\section{Photon limit of edge location in coherent imaging}

A straight edge is located from the photons recorded in its coherent image. The derivation below bounds the variance of every unbiased position estimate from below. It compares the photon statistics for two neighbouring edge positions.

\subsection{Premises and conventions}

\begin{itemize}
\item The coordinate $x$ runs perpendicular to the edge. Image coordinates are divided by the magnification and are oriented like the object coordinates, so that all lengths refer to the object plane.
\item The edge is a thin opaque screen with amplitude transmission $0$ for $x<x_0$ and $1$ for $x>x_0$. A monochromatic scalar plane wave of wavelength $\lambda$ illuminates it at normal incidence.
\item The one-dimensional pupil is free of aberrations. It transmits spatial frequencies $|f|\le \mathrm{NA}/\lambda$ with factor $1$ and blocks all others.
\item Detected photons form a Poisson process in $x$. Its mean density is $n$ per unit length in the clear field and is proportional to the image intensity. Detection efficiency, exposure time and the recorded length along the edge are contained in $n$.
\item The detector covers a fixed bounded window $W$ and records the position of each photon. The values of $n$, $\lambda$ and $\mathrm{NA}$ are known, and $x_0$ is the unknown parameter.
\item The estimate $T$ is a function of the recorded positions. It is unbiased for all $x_0$ in an open interval, and its variance $V(x_0)$ is finite and continuous there.
\end{itemize}

\subsection{The image of the edge}

The amplitude response of the pupil is
\begin{equation}
h(u)=\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda} e^{2\pi i f u}\,df
=\frac{\sin \kappa u}{\pi u},\qquad \kappa=\frac{2\pi\,\mathrm{NA}}{\lambda}.
\label{eq:h}
\end{equation}
Convolving it with the transmission of the edge gives the image amplitude as a function of $u=x-x_0$:
\begin{equation}
a(u)=\int_0^\infty h(u-s)\,ds=\int_{-\infty}^{u}h(v)\,dv
=\frac12+\frac{1}{\pi}\,\mathrm{Si}(\kappa u),
\label{eq:a}
\end{equation}
where $\mathrm{Si}(z)=\int_0^z (\sin t/t)\,dt$. Since $\mathrm{Si}(z)\to\pi/2$ as $z\to\infty$, the amplitude tends to $1$ in the clear field. The mean photon density is therefore
\begin{equation}
\mu(x;x_0)=n\,a(x-x_0)^2 .
\label{eq:mu}
\end{equation}

The amplitude is real and changes sign: $a(0)=1/2$, whereas $a(-\pi/\kappa)<0$ because $\mathrm{Si}(\pi)>\pi/2$. Hence $\mu$ has a zero in the geometric shadow. The argument that follows uses $\sqrt{\mu}$ and never divides by $\mu$, so such zeros need no separate treatment.

\subsection{Distance between two photon distributions}

Let $\mu_0$ and $\mu_1$ be the densities for edges at $x_0$ and $x_0+\delta$, with $\delta>0$. Let $M_i=\int_W\mu_i\,dx$, which is finite because $a$ is bounded and $W$ is bounded. A record consists of a count $N$ and positions $x_1,\dots,x_N$. Its probability density is
\begin{equation}
p_i(N;x_1,\dots,x_N)=\frac{e^{-M_i}}{N!}\prod_{j=1}^{N}\mu_i(x_j).
\label{eq:p}
\end{equation}
Write $\int d\omega$ for the sum over $N$ together with the integral over all positions in $W$. The overlap of the two distributions is
\begin{align}
\int\!\sqrt{p_0p_1}\,d\omega
&=e^{-(M_0+M_1)/2}\sum_{N=0}^{\infty}\frac{1}{N!}
\left(\int_W\!\sqrt{\mu_0\mu_1}\,dx\right)^{N}\nonumber\\
&=e^{-D/2},\qquad
D=\int_W\left(\sqrt{\mu_1}-\sqrt{\mu_0}\right)^2dx .
\label{eq:overlap}
\end{align}
The last form follows by summing the exponential series and completing the square. Both $p_0$ and $p_1$ are normalised, so with $1-e^{-y}\le y$
\begin{equation}
\int\left(\sqrt{p_1}-\sqrt{p_0}\right)^2d\omega
=2\left(1-e^{-D/2}\right)\le D .
\label{eq:hell}
\end{equation}

\subsection{Effect of a shift of the edge}

From Eq.~\eqref{eq:mu}, $\sqrt{\mu}=\sqrt n\,|a|$. The inequality $\bigl||a_1|-|a_0|\bigr|\le|a_1-a_0|$ and the extension of the integral from $W$ to the whole line give
\begin{equation}
D\le n\int_{-\infty}^{\infty}\left[a(u)-a(u-\delta)\right]^2du .
\label{eq:D1}
\end{equation}
By Eq.~\eqref{eq:a}, $a'=h$, so the difference of amplitudes is $\int_0^\delta h(u-s)\,ds$. The Cauchy--Schwarz inequality bounds its square:
\begin{equation}
\left[\int_0^\delta h(u-s)\,ds\right]^2\le \delta\int_0^\delta h(u-s)^2\,ds .
\end{equation}
Integration over $u$, with the order of integration exchanged for the nonnegative integrand, yields
\begin{equation}
D\le n\,\delta^2\int_{-\infty}^{\infty}h(u)^2\,du
=\frac{2n\,\mathrm{NA}}{\lambda}\,\delta^2 .
\label{eq:D2}
\end{equation}
The last equality is Parseval's theorem: the integral of $h^2$ equals the width $\kappa/\pi$ of the pupil, on which the transmission is $1$.

\subsection{The bound on the variance}

Because $T$ is unbiased at both positions, its two mean values differ by $\delta$. Subtracting the constant $c=x_0+\delta/2$ from $T$ leaves this difference unchanged, so
\begin{equation}
\delta=\int (T-c)(p_1-p_0)\,d\omega
=\int (T-c)\left(\sqrt{p_1}+\sqrt{p_0}\right)\left(\sqrt{p_1}-\sqrt{p_0}\right)d\omega .
\end{equation}
Apply the Cauchy--Schwarz inequality, then $(\sqrt{p_1}+\sqrt{p_0})^2\le 2(p_1+p_0)$ and Eq.~\eqref{eq:hell}:
\begin{equation}
\frac{\delta^2}{2}\le D\int (T-c)^2(p_0+p_1)\,d\omega .
\label{eq:cs}
\end{equation}
Each mean of $T$ lies at distance $\delta/2$ from $c$. The mean of $(T-c)^2$ is therefore $V(x_0)+\delta^2/4$ for the first position and $V(x_0+\delta)+\delta^2/4$ for the second. With Eq.~\eqref{eq:D2},
\begin{equation}
\delta^2\le \frac{4n\,\mathrm{NA}}{\lambda}\,\delta^2
\left[V(x_0)+V(x_0+\delta)+\frac{\delta^2}{2}\right].
\end{equation}
Division by $\delta^2$ gives
\begin{equation}
V(x_0)+V(x_0+\delta)+\frac{\delta^2}{2}\ge\frac{\lambda}{4n\,\mathrm{NA}}.
\end{equation}
Let $\delta\to0$. Since $V$ is continuous, $V(x_0+\delta)$ tends to $V(x_0)$, and
\begin{equation}
\boxed{\;V(x_0)\ge\frac{\lambda}{8n\,\mathrm{NA}}\;}
\label{eq:result}
\end{equation}
The window $W$ has dropped out, so enlarging the detector cannot lower this bound. The least standard deviation that the bound permits scales as $\sqrt{\lambda/(\mathrm{NA}\,n)}$. Halving it requires four times the photon density.

\subsection{Where the information lies}

The Fisher information density of a Poisson process is $(\partial\mu/\partial x_0)^2/\mu$. Wherever $a\ne0$, Eq.~\eqref{eq:mu} turns it into
\begin{equation}
\frac{1}{\mu}\left(\frac{\partial\mu}{\partial x_0}\right)^2
=\frac{(2n\,a\,h)^2}{n\,a^2}=4n\,h(u)^2 .
\label{eq:fisher}
\end{equation}
Its integral over the line is $8n\,\mathrm{NA}/\lambda$, the reciprocal of the bound in Eq.~\eqref{eq:result}. Since $h^2$ is even, half of this integral comes from the geometric shadow $u<0$.

The mean photon density, relative to the clear field, is compared here with the Fisher information density, relative to its maximum, as a function of $\kappa u$; in these scaled quantities the curves are the same for all $n$, $\lambda$ and $\mathrm{NA}$. The information density peaks at the edge and is symmetric about it, whereas the photon density is low in the shadow and oscillates about its clear-field value on the bright side.

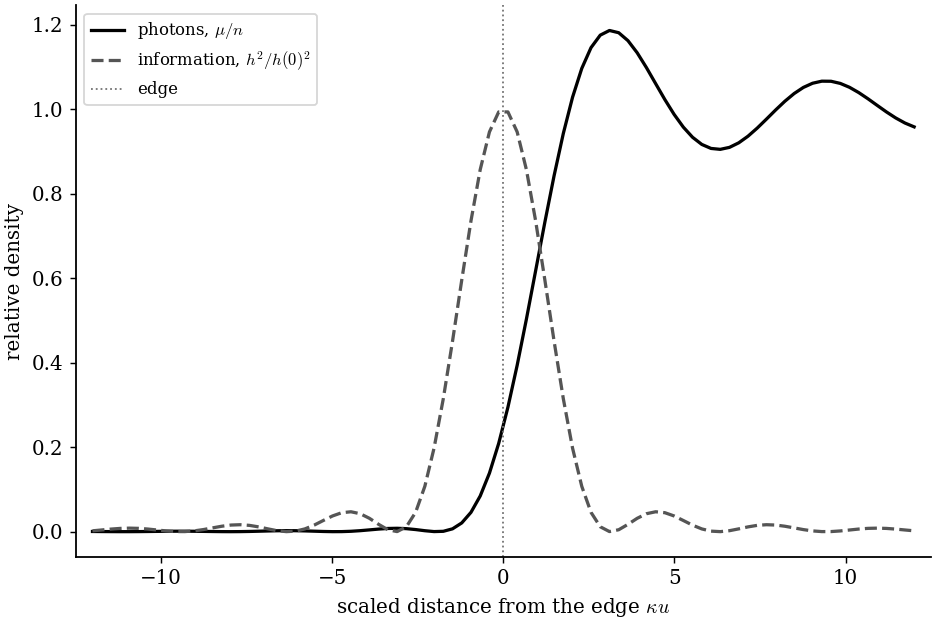

The mean number of photons in the shadow follows from $g(z)=a(-z/\kappa)=\tfrac12-\mathrm{Si}(z)/\pi$. This function obeys $g'(z)=-\sin z/(\pi z)$ and $|g(z)|\le 2/(\pi z)$; the latter follows from one integration by parts of $g(z)=\pi^{-1}\int_z^\infty(\sin t/t)\,dt$. Two further integrations by parts give
\begin{align}
\int_0^\infty g^2\,dz
&=\frac{2}{\pi}\int_0^\infty g\,\sin z\,dz
=\frac1\pi-\frac{2}{\pi^2}\int_0^\infty\frac{\sin z\cos z}{z}\,dz\nonumber\\
&=\frac1\pi-\frac{1}{2\pi}=\frac{1}{2\pi}.
\end{align}
The boundary term $zg^2$ vanishes at both ends, and the last integral equals $\pi/4$. The mean shadow count on an unbounded line is thus
\begin{equation}
N_{\mathrm{sh}}=\frac{n}{\kappa}\int_0^\infty g^2\,dz
=\frac{1}{4\pi^2}\,\frac{n\lambda}{\mathrm{NA}} .
\label{eq:shadow}
\end{equation}

\subsection{Numerical illustration}

Consider a chromium mask edge, modelled as the thin opaque screen of the premises, with $\lambda=248$ nm, $\mathrm{NA}=0.6$ and $n=1000$ detected photons per micrometre in the clear field. Equation~\eqref{eq:result} gives
\begin{equation}
\sqrt{V}\ge\sqrt{\frac{\lambda}{8n\,\mathrm{NA}}}
=7.19\ \mathrm{nm}.
\end{equation}
Equation~\eqref{eq:shadow} gives a mean of 10.5 photons in the geometric shadow, the region that supplies half of the Fisher information. To lower the bound on the standard deviation to 1 nm, the clear-field density must rise to 5.17 × 10⁴ photons per micrometre.